# Can one damped level replace a whole Lorentzian lead at strong coupling?

I have one spinless level of a quantum dot, tunnel-coupled to a lead that is empty at $t=0$. The lead has a Lorentzian spectral density. I have read that I may throw the lead away and keep one extra level with Lindblad damping, and that the dot dynamics stays exactly the same at any coupling strength.

This puzzles me. A Lindblad equation has no memory, but an electron that leaves my dot can come back from the lead. My assumed model parameters are $\hbar g$ = 0.05 meV for the coupling and $\hbar\kappa$ = 0.04 meV for the full width of the Lorentzian, with the dot level at its centre. What is the smallest model in which I can solve both sides in closed form, put in numbers, and see how it fits the general theorem?

---

## Answer

One dot level and one damped level are enough. The Lindblad equation has no memory for the **pair**. The dot alone does have memory, because the second level stores the electron and can return it. Below, the dot with the full lead and the dot with the damped level are solved separately, and they give the same dot state.

### Conventions and the two models

All Hamiltonians are divided by $\hbar$, so energies and couplings are angular frequencies. The full model is

$$H=\varepsilon\, d^\dagger d+\sum_k\omega_k b_k^\dagger b_k+\sum_k\left(g_k d^\dagger b_k+g_k^* b_k^\dagger d\right).$$

The lead starts empty and uncorrelated with the dot. Its operator in the coupling is $B=\sum_k g_k b_k$, and its correlation function and spectral density are

$$C(t)=\langle B(t)B^\dagger(0)\rangle=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,J(\omega)e^{-i\omega t},\qquad J(\omega)=2\pi\sum_k|g_k|^2\delta(\omega-\omega_k).$$

The continuum limit is taken with a Lorentzian on the whole real frequency axis:

$$J(\omega)=\frac{g^2\kappa}{(\omega-W)^2+\kappa^2/4}\quad\Longleftrightarrow\quad C(t)=g^2e^{-iWt-\kappa|t|/2}.$$

The small model keeps the dot and one fermionic level $c$, which starts empty:

$$\dot\rho=-i[H',\rho]+\kappa\left(c\rho c^\dagger-\tfrac12\{c^\dagger c,\rho\}\right),\qquad H'=\varepsilon d^\dagger d+Wc^\dagger c+g\,(d^\dagger c+c^\dagger d).$$

Here $c$ anticommutes with $d$ and $d^\dagger$.

### Side one: the dot with the full lead

Put one electron on the dot. Electron number is conserved, so the state remains

$$|\psi(t)\rangle=a(t)\,d^\dagger|0\rangle+\sum_k\beta_k(t)\,b_k^\dagger|0\rangle .$$

The Schrödinger equation gives $\dot a=-i\varepsilon a-i\sum_k g_k\beta_k$ and $\dot\beta_k=-i\omega_k\beta_k-ig_k^*a$. Integrating the second equation from $\beta_k(0)=0$ and inserting it in the first gives

$$\dot a(t)=-i\varepsilon a(t)-\int_0^t C(t-s)\,a(s)\,ds. \tag{1}$$

The lead enters through $C$ alone.

To have a solution that makes no use of the damped level, I expand the dot orbital in the one-electron eigenstates of dot plus lead. For $\operatorname{Im}z>0$ the self-energy is

$$\Sigma(z)=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\frac{J(\omega)}{z-\omega}=\frac{g^2}{z-W+i\kappa/2},$$

where the contour was closed in the lower half-plane around the pole at $W-i\kappa/2$. The weight of the dot orbital per unit frequency is $A(\omega)=-\frac1\pi\operatorname{Im}\,[\omega-\varepsilon-\Sigma(\omega+i0)]^{-1}$. With $\varepsilon=W$ and $x=\omega-W$ this becomes

$$A=\frac{1}{2\pi}\,\frac{g^2\kappa}{(x^2-g^2)^2+\kappa^2x^2/4}.$$

The denominator has no zero on the real axis, so there is no bound state to add. Since $A$ is even in $x$, the substitutions $x=gy$ and $r=\kappa/g$ give

$$a(t)\,e^{iWt}=\frac{r}{2\pi}\int_{-\infty}^{\infty}\frac{\cos(gty)}{(y^2-1)^2+r^2y^2/4}\,dy. \tag{2}$$

This integral is the lead-side answer that goes into the table below.

### Side two: the dot with one damped level

Try

$$\rho(t)=|\varphi\rangle\langle\varphi|+\left(1-\langle\varphi|\varphi\rangle\right)|0\rangle\langle0|,\qquad |\varphi\rangle=a\,d^\dagger|0\rangle+b\,c^\dagger|0\rangle .$$

Let $|\varphi\rangle$ evolve with the non-Hermitian Hamiltonian $H'-\frac{i\kappa}{2}c^\dagger c$. Its norm then falls at the rate $\kappa|b|^2$. The term $\kappa c\rho c^\dagger$ equals $\kappa|b|^2|0\rangle\langle0|$, so it feeds the vacuum at that same rate. The trial state therefore solves the master equation if

$$\dot a=-i\varepsilon a-igb,\qquad \dot b=-\left(iW+\tfrac{\kappa}{2}\right)b-iga. \tag{3}$$

With $b(0)=0$ the second equation integrates to

$$b(t)=-ig\int_0^t e^{-(iW+\kappa/2)(t-s)}a(s)\,ds .$$

Inserting this in the first equation reproduces (1) with $C(t)=g^2e^{-iWt-\kappa t/2}$ for $t\ge0$. The two dot amplitudes obey the same equation with the same initial value, so they are equal for every $g$, $\kappa$ and $\varepsilon$.

There is also a direct reading of $b$. Comparing the two equations for $\dot a$ gives $gb=\sum_kg_k\beta_k$. Thus $b$ is the amplitude of the normalised lead orbital $\frac1g\sum_kg_k^*b_k^\dagger|0\rangle$, the one orbital that the dot touches.

### The closed form

At $\varepsilon=W$, write $a=e^{-iWt}u$. Eliminating $b$ from (3) gives a damped oscillator,

$$\ddot u+\frac{\kappa}{2}\dot u+g^2u=0,\qquad u(0)=1,\quad\dot u(0)=0.$$

For $4g>\kappa$ and $\Omega=\sqrt{g^2-\kappa^2/16}$ its solution is

$$u(t)=e^{-\kappa t/4}\left[\cos\Omega t+\frac{\kappa}{4\Omega}\sin\Omega t\right],\qquad |b(t)|^2=\frac{g^2}{\Omega^2}e^{-\kappa t/2}\sin^2\Omega t. \tag{4}$$

The dot occupation is $n(t)=u(t)^2$. For $4g<\kappa$, set $\Omega=i\mu$ with $\mu=\sqrt{\kappa^2/16-g^2}$, which turns the cosine and sine into

$$u(t)=e^{-\kappa t/4}\left[\cosh\mu t+\frac{\kappa}{4\mu}\sinh\mu t\right].$$

Differentiating (4) gives $\dot u=-(g^2/\Omega)\,e^{-\kappa t/4}\sin\Omega t$. This fixes the first cycle:

- The dot is empty for the first time at $t_0=\left[\pi-\arctan(4\Omega/\kappa)\right]/\Omega$.
- It then refills until $t_1=\pi/\Omega$.
- The height of this revival is $n(t_1)=e^{-\pi\kappa/(2\Omega)}$.

### Numbers

Your parameters satisfy $4g>\kappa$. They give $\hbar\Omega$ = 0.0490 meV, an empty dot at $t_0$ = 23.8 ps, and a revival at $t_1$ = 42.2 ps with occupation 0.277.

In the next table the second column is the square of the lead integral (2). The remaining columns come from the master equation, propagated as a $16\times16$ matrix acting on the density matrix of the two levels. "Lost" is the probability that both levels are empty.

| $t$ (ps) | $n$, full lead | $n$, damped level | occupation of $c$ | lost |
|---|---|---|---|---|
| 10 | 0.56353 | 0.56353 | 0.35279 | 0.08368 |
| 20 | 0.04441 | 0.04441 | 0.56346 | 0.39213 |
| 30 | 0.08274 | 0.08274 | 0.26043 | 0.65682 |
| 40 | 0.26942 | 0.26942 | 0.00828 | 0.72230 |

The two occupation columns come from different calculations: an integral over a continuum of eigenstates, and a Lindblad equation for two levels. Their amplitudes agree within the numerical tolerance of the comparison.

For a second coupling strength, keep $\kappa$ and take an assumed $\hbar g$ = 0.005 meV. Now $4g<\kappa$, and the decay has no oscillation. At $t$ = 100 ps the lead integral gives $n$ = 0.76457, and the hyperbolic form gives 0.76457.

### Where the memory sits

Compare this with a Lindblad equation for the **dot alone**. Its golden-rule rate is $J(W)=4g^2/\kappa$, so it predicts $n=e^{-4g^2t/\kappa}$. At your parameters and $t=t_1$ it gives 1.09 × 10⁻⁷, against the revival of 0.277 found above. At the smaller coupling and 100 ps it gives 0.68399.

The correct dot occupation obeys $\dot n=-\gamma(t)\,n$ with

$$\gamma(t)=-\frac{2\dot u}{u}=\frac{2g^2\sin\Omega t}{\Omega\cos\Omega t+(\kappa/4)\sin\Omega t}.$$

Between $t_0$ and $t_1$ the numerator is positive and the denominator negative. The rate is then negative, and the dot gains charge. A dot-only loss equation with a constant positive rate cannot do this. In the pair equation the damping rate $\kappa$ is constant and positive throughout, and the returning charge comes from the coherent exchange between $d$ and $c$.

The dot occupation from the pair equation is compared here with the full-lead integral (2) and with the dot-only Lindblad equation, for $\hbar g$ = 0.05 meV and $\hbar\kappa$ = 0.04 meV. The full-lead points lie on the pair's curve, while the dot-only curve decays without a revival. Between $t_0$ and $t_1$ the dot refills as the occupation of $c$ falls to zero.

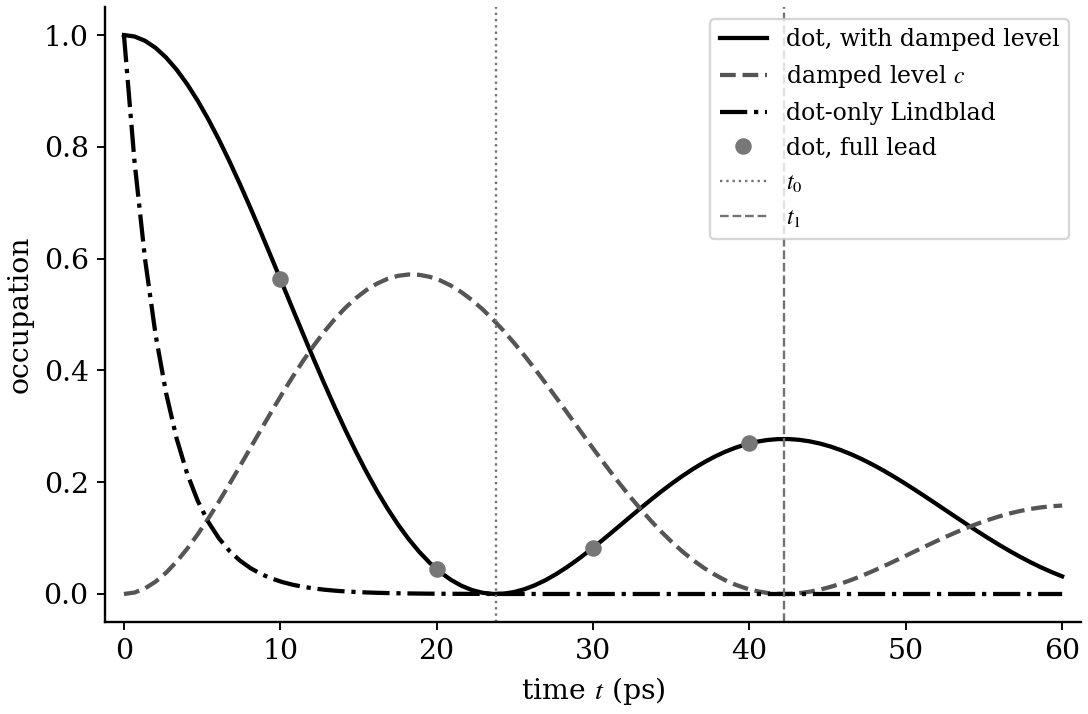

### The agreement covers the whole dot state

Equal occupations alone would leave coherences untested. Add a spectator level $r$ that has zero energy and no coupling, and start from

$$\alpha|0\rangle+\beta\,d^\dagger r^\dagger|0\rangle,\qquad|\alpha|^2+|\beta|^2=1.$$

The vacuum does not evolve, and $d^\dagger$ acquires the amplitude $a(t)$. After tracing out either the lead or $c$, the state of dot and spectator is

$$|\chi\rangle\langle\chi|+|\beta|^2\left(1-|a|^2\right)r^\dagger|0\rangle\langle0|r,\qquad|\chi\rangle=\alpha|0\rangle+\beta a\,d^\dagger r^\dagger|0\rangle .$$

For $\alpha\beta\neq0$ this entangled state determines the dot's complete reduced map. Both models give the same $a(t)$, phase included, so they give the same map.

### The general statement

Now let the dot have any Hermitian Hamiltonian $H_S$ that is even in fermion operators. It may contain several levels and Coulomb repulsion. The coupling is $s^\dagger B+B^\dagger s$, with $s$ an odd dot operator such as $d$.

**Theorem.** Let the lead be quadratic, empty and uncorrelated with the dot at $t=0$, with $C(t)=g^2e^{-iWt-\kappa|t|/2}$. Then the dot state equals that of the dot coupled through $g(s^\dagger c+c^\dagger s)$ to one initially empty level of frequency $W$ with the jump operator $\sqrt\kappa\,c$.

The proof has three steps.

**1. The dot sees two correlators.** Expand the evolution in the coupling and trace over the lead. By Wick's theorem, which applies because the lead is quadratic and starts in a Gaussian state, each term factors into $\langle B(t)B^\dagger(s)\rangle$ and $\langle B^\dagger(t)B(s)\rangle$. The second vanishes for an empty lead. Two such leads with the same $C$ therefore produce the same dot state.

**2. Build a second lead with this $C$.** Couple $c$ to an empty flat continuum $f_\nu$, with $\nu$ on the whole real axis and $\{f_\nu,f_{\nu'}^\dagger\}=\delta(\nu-\nu')$:

$$H_2=Wc^\dagger c+\int\nu f_\nu^\dagger f_\nu\,d\nu+\sqrt{\frac{\kappa}{2\pi}}\int\left(c^\dagger f_\nu+f_\nu^\dagger c\right)d\nu .$$

Eliminating $f_\nu$ produces the kernel $\kappa\,\delta(t-s)$. Half of its weight lies inside the integral up to $t$, so

$$\dot c=-\left(iW+\tfrac\kappa2\right)c-i\sqrt\kappa\,f_{\rm in}(t),\qquad f_{\rm in}(t)=\frac{1}{\sqrt{2\pi}}\int e^{-i\nu t}f_\nu(0)\,d\nu .$$

The continuum is empty and independent of $c(0)$. Hence $g^2\langle c(t)c^\dagger(0)\rangle=g^2e^{-iWt-\kappa t/2}$ for $t\ge0$, as required.

**3. Trace out the flat continuum.** Its field obeys $\langle f_{\rm in}(t)f_{\rm in}^\dagger(s)\rangle=\delta(t-s)$, so each time slice meets the system once and is fresh. Let $dF=\int_t^{t+dt}f_{\rm in}(s)\,ds$, with $\langle dF\,dF^\dagger\rangle=dt$ and $\langle dF^\dagger dF\rangle=0$. To order $dt$ the evolution operator acting on the empty slice is

$$U=1-iH'dt-i\sqrt\kappa\left(c^\dagger dF+dF^\dagger c\right)-\frac\kappa2c^\dagger c\,dt,$$

where $H'=H_S+Wc^\dagger c+g(s^\dagger c+c^\dagger s)$. Tracing $U\rho U^\dagger$ over the slice gives $-i[H',\rho]dt$, the anticommutator term, and $\kappa c\rho c^\dagger dt$. The fermionic exchange sign occurs once on each side of $\rho$ and squares to one. This is the stated Lindblad equation, derived without expanding in $g/\kappa$. $\blacksquare$

### Model against theorem

| General statement | In the one-level model |
|---|---|
| The dot depends on the lead through $C$ | Equation (1) contains no other lead quantity |
| The damped level reproduces $C$ | Eliminating $b$ from (3) returns (1) |
| No restriction on $g/\kappa$ | One solution covers $4g>\kappa$ and $4g<\kappa$ |
| Any even $H_S$ | $H_S=\varepsilon d^\dagger d$, with any $\varepsilon$ in (1) and (3) |

Two premises deserve a check before you use the replacement.

- **The Lorentzian covers the whole axis.** $J$ is the Fourier transform of $C$, so an exponential $C$ forces $J(\omega)>0$ at every real $\omega$. A lead with a band edge has a different $C$.
- **The lead is empty.** If its levels have mean occupations $f_k$ and no coherences between them, so that $\langle b_k^\dagger b_{k'}\rangle=f_k\delta_{kk'}$, then $\langle B^\dagger B\rangle=\sum_k|g_k|^2f_k$. When this sum is positive, an initially empty dot acquires the occupation $t^2\sum_k|g_k|^2f_k$ to lowest order in $t$. The purely lossy level would leave that dot empty.

Under your premises both conditions hold, so the two-level Lindblad equation gives the dot state of the full lead, revival included.